How the Ising amplitudes respond to changes of the model

I start from the square-lattice Ising ferromagnet and change one thing at a time: the spins on which the field acts, the ratio of the two couplings, the structure of a bond, the range of the interaction, and then the number of spin states. Which way do the susceptibility amplitudes move, by how much, and does their ratio across the critical point move with them?

Conventions and premise

I write t = (T − Tc)/Tc, f for the free energy per site, and h ≥ 0 for the field energy of a unit spin, both in units of k_BT. Then m = −∂f/∂h and χ = ∂m/∂h. The leading singular heat capacity per site, in units of k_B, is c = −∂²f_s/∂t², where f_s is the singular part of f. I treat infinite systems at leading order as t and h go to zero. The subscripts + and − mean t > 0 and t < 0. The amplitudes are defined by

c = (A±/α)|t|^(−α),  χ = C±|t|^(−γ)  at h → 0,
m = B|t|^β  at h → 0, t < 0,
h = D m^δ  at t = 0.

My premise is the scaling hypothesis with two metric factors,

f_s = A₀|t|^(2−α) Y±(x),  x = A₁h|t|^(−Δ).  (1)

All models of one class share the exponents and the functions Y±. The positive factors A₀ and A₁ depend on the model, and I call a quantity universal if it is independent of both.

The ratios and a response rule

Differentiating (1), with derivatives of Y± taken at x → 0 from above, gives β = 2 − α − Δ, γ = 2Δ − 2 + α and

A± = −α(1 − α)(2 − α) A₀Y±(0),
B = −A₀A₁Y₋′(0),
C± = −A₀A₁²Y±″(0).  (2)

For f_s to stay finite and nonzero as t → 0 at fixed h, the power of |t| must cancel. This requires Y± ≈ −Y∞ x^(1+1/δ) at large x, with a constant Y∞ and δ = Δ/β. One derivative in h then gives

D = [(1 + 1/δ)Y∞]^(−δ) A₀^(−δ) A₁^(−δ−1).  (3)

Now I form

A₊/A₋,  C₊/C₋,  R_χ = C₊DB^(δ−1),  R_c = A₊C₊/B².  (4)

The metric factors cancel directly in the first two. In R_χ the powers of A₀ add to 1 − δ + (δ − 1) = 0, and those of A₁ to 2 − (δ + 1) + (δ − 1) = 0. In R_c they add to 1 + 1 − 2 = 0 and 2 − 2 = 0. All four ratios are universal.

For the logarithmic heat capacity of the Ising model I extend the premise: at α = 0, (1) gains a term A₀u t² ln|t|, with u shared by the class. Then c = A ln(1/|t|) on both sides, with A₊ = A₋ = A = 2uA₀. This is again proportional to A₀, so the cancellation holds.

Let r(X) be the value of X after a change divided by its value before. If the change preserves the class, the constancy of (4) gives

r(C₊) = r(C₋) = r(B)²/r(A),  r(D) = r(A)/r(B)^(δ+1).  (5)

Two zero-field amplitudes therefore predict the response to a field.

The reference lattice

Spins σ = ±1 have nearest-neighbour couplings J₁, J₂ > 0 along the two axes. I set Kᵢ = Jᵢ/k_BT and k = sinh 2K₁ sinh 2K₂. At h = 0 Onsager's solution is

−f = ln 2 + (1/8π²) ∬ ln(cosh 2K₁ cosh 2K₂ − sinh 2K₁ cos p₁ − sinh 2K₂ cos p₂) dp₁dp₂,

with each p running from −π to π. The critical point is k = 1. There I define

s = sinh 2K₁,  g = 2K₁ coth 2K₁ + 2K₂ coth 2K₂,

so that k ≈ 1 − gt. Near p = 0 the argument of the logarithm is ε + (s p₁² + p₂²/s)/2, where

ε = (1 − k)²/(cosh 2K₁ cosh 2K₂ + sinh 2K₁ + sinh 2K₂) ≈ g²t²/[2(s + 1/s)].

Rescaling the p's to circular contours and integrating radially gives f_s = (ε ln ε)/4π. Hence

A = g²/[2π(s + 1/s)].  (6)

The Onsager–Yang magnetisation, m = (1 − k⁻²)^(1/8) for t < 0, gives

B = (2g)^(1/8).  (7)

With α = 0 and β = 1/8, the other exponents are Δ = 15/8, γ = 7/4 and δ = 15.

To calculate χ independently of (5), I use the correlation theorem of Wu, McCoy, Tracy and Barouch. For spins separated by d₁ steps along the J₁ bonds and d₂ along the J₂ bonds, define

ρ² = κ₁²d₁² + κ₂²d₂²,  κ₁ = |ln coth K₁ − 2K₂|,  κ₂ = |ln coth K₂ − 2K₁|.

At h = 0, as t → 0 with ρ fixed,

⟨σσ′⟩ = |1 − k⁻²|^(1/4) Σₙ Fₙ(ρ),
Fₙ = (1/n!) ∫ Πᵢ(dθᵢ/2π) exp(−ρ Σᵢ cosh θᵢ) Π_(i<j) tanh²[(θᵢ − θⱼ)/2].  (8)

The n variables θᵢ run over the real line. The sum takes odd n above Tc and even n below, where F₀ = 1 supplies m². I subtract m² and sum over separations, replacing the sum by an integral:

χ = W± |1 − k⁻²|^(1/4)/(κ₁κ₂).  (9)

Here W₊ = w₁ + w₃ + …, W₋ = w₂ + w₄ + …, and wₙ is the integral of Fₙ over the ρ plane.

That integral turns the exponential into 2π/(Σ cosh θᵢ)². Ordering the θ's cancels n!, and integrating over their common shift leaves

wₙ = 2(2π)^(1−n) ∫ Π_(i<j) tanh²[(θᵢ − θⱼ)/2] / Qₙ,
Qₙ = n + 2 Σ_(i<j) cosh(θᵢ − θⱼ),

where the integral runs over the n − 1 positive gaps between successive θ's. This gives w₁ = 2 and w₂ = 1/6π.

I bound the higher terms by keeping the tanh² factors of successive θ's, replacing the others by 1, and using Qₙ > exp(sum of gaps). The integral then factorises, so for n ≥ 2

0 < wₙ < 2q^(n−1),  q = (1/2π) ∫₀^∞ exp(−v) tanh²(v/2) dv = (3 − 4 ln 2)/2π.

The remainders of W₊ and W₋ are thus below 2q²/(1 − q²) and 2q³/(1 − q²). The first terms give

C₊/C₋ = W₊/W₋ ≈ 12π = 37.7,

and the full ratio lies between 37.63 and 37.75.

My reference is J₁ = J₂. It has s = 1, critical coupling Kc = 0.4407, A = 0.4945, B = 1.222 and κ₁ = κ₂ ≈ 4Kc|t|. Keeping w₁ and w₂, I get C₊ ≈ 0.962, C₋ ≈ 0.0255 and R_c ≈ 1/π = 0.318. In predicting changes 1 to 3, I assume that they preserve the class.

Change 1: the field acts on one checkerboard sublattice

Reasoning. The zero-field model is unchanged, so r(A) = 1. Half the spins contribute to m = −∂f/∂h, which I still count per site of the whole lattice, so r(B) = 1/2. By (5), both susceptibility amplitudes fall to a quarter, and D rises by 2^16. In terms of (1), A₁ is halved and A₀ is unchanged.

Calculation. Now χ is a double sum of connected correlations over the spins that feel the field, divided by the total number of sites. As κ₁ and κ₂ go to zero, (8) varies slowly from site to site, so restricting either sum to one sublattice halves it. The two restrictions give 1/4 on both sides of Tc, as predicted.

Change 2: one coupling is weakened

Reasoning. Let η = J₂/J₁. Exchanging the couplings rotates the lattice, so the amplitudes are even in ln η and have no first-order response at η = 1. As η → 0, the condition k = 1 forces s → ∞, with 2K₁ ≈ ln 2s and 2K₂ ≈ 1/s. Then g ≈ 1 + ln 2s, so B grows while A ≈ g²/(2πs) tends to zero. Both trends raise r(B)²/r(A). I therefore expect C₊ and C₋ to rise by a common factor, which grows as s g^(−7/4) at strong anisotropy. In r(D) the factor g cancels:

r(D) = 2/(s + 1/s).

So D falls for every η ≠ 1.

Calculation. With K₁ and K₂ at their critical values, expansion in t gives κ₁ ≈ 2(K₁/s + K₂)|t| and κ₂ ≈ sκ₁. Since g = 2(K₁/s + K₂)√(1 + s²), I find

κ₁κ₂ ≈ g²t²/(s + 1/s) = 2πAt².

Equation (9) becomes C± = W±B²/(2πA). This confirms the first rule in (5) for every η, with R_c = W₊/2π. Solving k = 1 at η = 0.5 gives K₁ = 0.6094 and a rise of C± by 3.7 percent. At η = 0.1 it gives K₁ = 1.104 and a rise by 46 percent.

Change 3: an extra spin sits on every bond

I replace each bond of the reference lattice by two bonds of reduced coupling L ∝ 1/T, joined through a spin that feels no field. I count f per original site.

Reasoning. Summing over the middle spin gives

2 cosh[L(σ + σ′)] = 2√(cosh 2L) exp(Kσσ′),  K = ½ ln cosh 2L.

The prefactor is analytic, so the singular part is that of the reference lattice with t replaced by λt. Here λ = d ln K/d ln L at the critical point. The slope dK/dL = tanh 2L starts at zero and is increasing and concave, so K lies between ½L tanh 2L and L tanh 2L. Hence 1 < λ < 2.

The rescaling gives r(A) = λ² and r(B) = λ^(1/8). By (5), r(C±) = λ^(−7/4) and r(D) = 1. The susceptibility amplitudes must fall, by a factor between 0.297 and 1.

Calculation. The critical condition cosh 2L = 1 + √2 gives L = 0.7643 and λ = L tanh(2L)/Kc = 1.579. Inserting K(L) into (9) gives a fall of 55 percent.

The table compares the prediction (5) with the ratio of the susceptibilities (9), evaluated at the same t = 0.00001 in the changed and reference models.

Change | r(A) | r(B) | r(C) from (5) | r(C) from (9) | r(D) from (5)
η = 0.5 | 0.972 | 1.004 | 1.037 | 1.037 | 0.913
η = 0.1 | 0.733 | 1.035 | 1.460 | 1.460 | 0.424
extra spins | 2.492 | 1.059 | 0.450 | 0.450 | 1.000

In changes 1 to 3 the quotient W₊/W₋ is untouched, so C₊/C₋ keeps its value while the amplitudes themselves move.

The plot below follows this through change 2, with the amplitudes relative to the reference lattice drawn against η and the two tabulated values from (9), at t = 0.00001, as points. All curves are flat at η = 1; as one coupling weakens, A and D fall while B rises slightly. Both susceptibility amplitudes rise by the same factor r(B)²/r(A), so r(C₊/C₋) stays at 1.

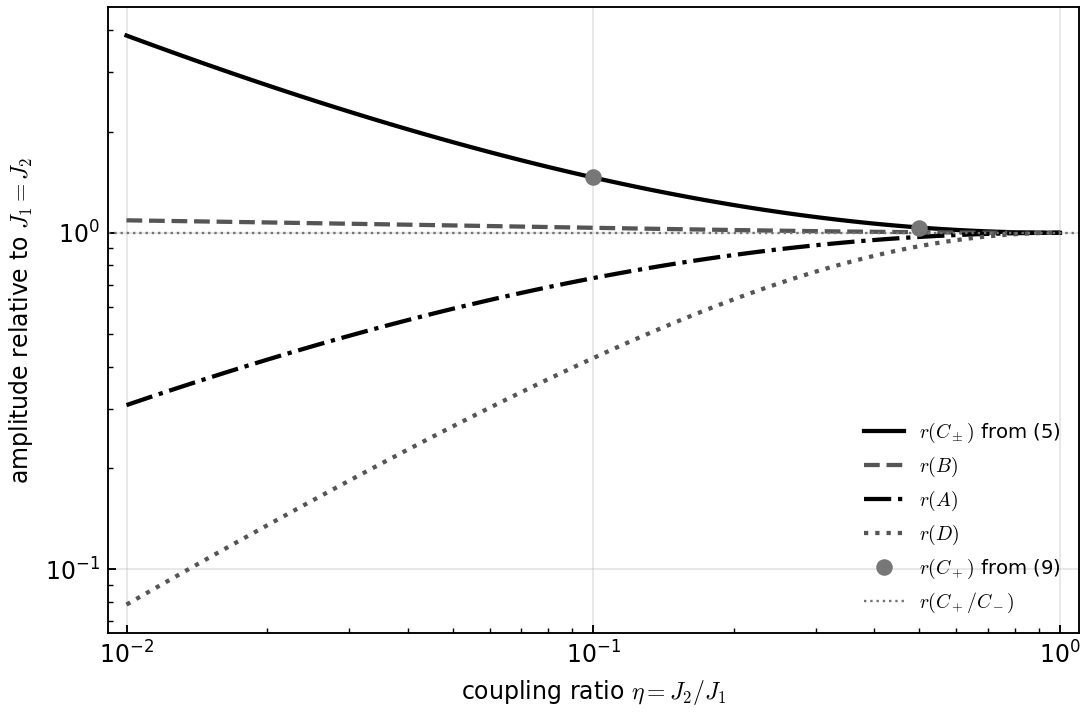

Change 4: every spin couples to every other

I take the energy −(J/2N)(Σσ)² for N → ∞ spins and set K = J/k_BT. Each spin then feels the field y = h + Km. Let a free spin need the field y(m) = am + bm³ + … to reach the mean m. I require that a and b be positive and that y(m)/m increase with m for m > 0. Then y(m) = Km has no positive solution for K ≤ a, and one grows continuously from zero as K passes a. Near this critical point, h = atm + bm³, which is the condition for a minimum of the Landau free energy

f_s = atm²/2 + bm⁴/4 − hm.

Reasoning. Substituting m = (a|t|/b)^(1/2) z puts this in the form (1), with

A₀ = a²/b,  A₁ = b^(1/2) a^(−3/2),  α = 0,  Δ = 3/2,

and Y± equal to the minimum over z of ±z²/2 + z⁴/4 − xz. The class has changed, so (5) cannot connect this model to the square lattice. At h = 0 the curvature of f_s at its minimum is at above Tc and 2a|t| below. I therefore predict that C₊/C₋ drops to 2, by a factor of about 18.8.

The remaining amplitudes follow from the same minimum:

C₊ = 1/a,  C₋ = 1/2a,  B² = a/b,  D = b,  δ = 3.

At h = 0, f_s is zero above Tc and −a²t²/4b below, so c has a jump A_step = a²/2b. The jump is proportional to A₀, and I use it in place of A₊. Independently of a and b, this gives

C₊/C₋ = 2,  R_χ = 1,  R_c = 1/2.

Calculation. For σ = ±1, y(m) = artanh m, so a = 1 and b = 1/3. This function is convex for m > 0, so y(m)/m increases as required. Then C₊ = 1, C₋ = 1/2, B² = 3 and A_step = 3/2. As a check I solve the unexpanded equation y(m) = Km at t = ±0.00001, using χ = 1/(dy/dm − K) and, from the energy −Jm²/2 per spin, c = K²m²χ. The result is C₊/C₋ = 2.00 and R_c = 0.500.

Change 5: the spins of change 4 take the values −1, 0, 1

Reasoning. The variance of a free spin is 1/a, and it falls from 1 to 2/3. So C₊ falls by the factor 2/3. Under the same conditions on y(m), the functions Y± are those of change 4, and the ratios (4) predict that C₋ falls from 1/2 to 1/3 and B²/A_step from 2 to 4/3.

Calculation. A free spin now has

m = 2 sinh y/(1 + 2 cosh y) = 2y/3 − y³/9 + …,

which inverts to a = 3/2 and b = 9/16. For y > 0, d²m/dy² = −2 sinh y (7 + 2 cosh y)/(1 + 2 cosh y)³ is negative, so y(m)/m again increases. Hence B² = 8/3 and A_step = 2, whose quotient is the predicted 4/3. The second rule in (5) gives r(D) = (4/3)/(8/9)² = 27/16, equal to the ratio of the two values of b. The unexpanded equation at t = ±0.00001 gives C₊ = 0.667, C₋ = 0.333 and R_c = 0.500. Both susceptibility amplitudes have fallen by a third, and their ratio is still 2.00.